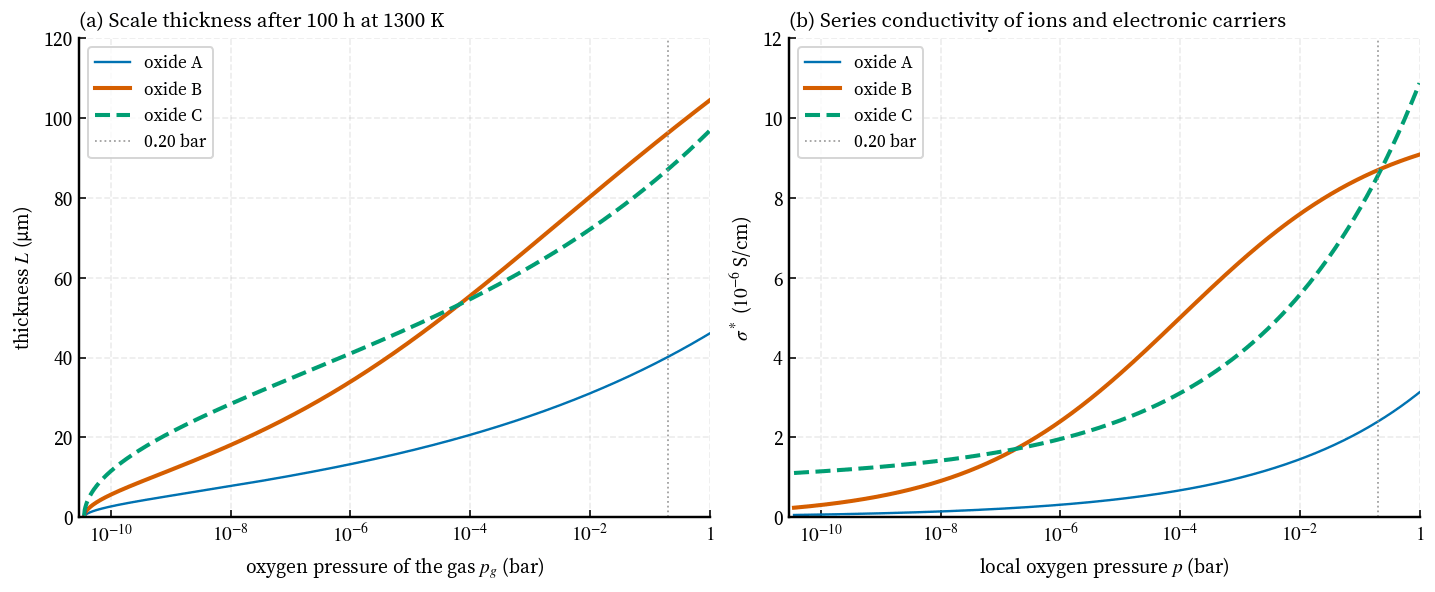

**Exercise.** A component will spend 100 h at 1300 K: 90 h in gas at $10^{-6}$ bar oxygen and 10 h at 0.20 bar. Its protective scale can be model oxide B or C, with transport calculated from assigned conductivities. Which gives the thinner final scale? How many of the 100 hours could be spent at 0.20 bar before the choice reverses? Start from bare metal; assume dense scales and rapid readjustment of the oxygen profile after each pressure change.

**Solution.** The two pressures lie on opposite sides of the B–C crossing in panel (a), so each oxide wins one stage. At fixed pressure, diffusion-controlled growth adds to the squared thickness $L^2$ in proportion to time, whatever scale is already present. With $t$ hours at 0.20 bar,

$$L^2=\left(1-\frac{t}{100}\right)L_{\rm low}^2+\frac{t}{100}L_{\rm high}^2,$$

where $L_{\rm low}$ and $L_{\rm high}$ are the 100 h thicknesses at the two pressures.

Reading panel (a) and equating B with C:

$$(100-t)(41^2-34^2)=t(96^2-87^2)$$

$$525(100-t)=1647t,\qquad t\approx24\ \text{h}.$$

Choose **B** for the 10 h schedule; beyond about 24 h, choose **C**. Misreading one thickness by 1 µm moves this limit by up to about 3 h, so the choice for 10 h is secure. The order of the stages doesn't matter.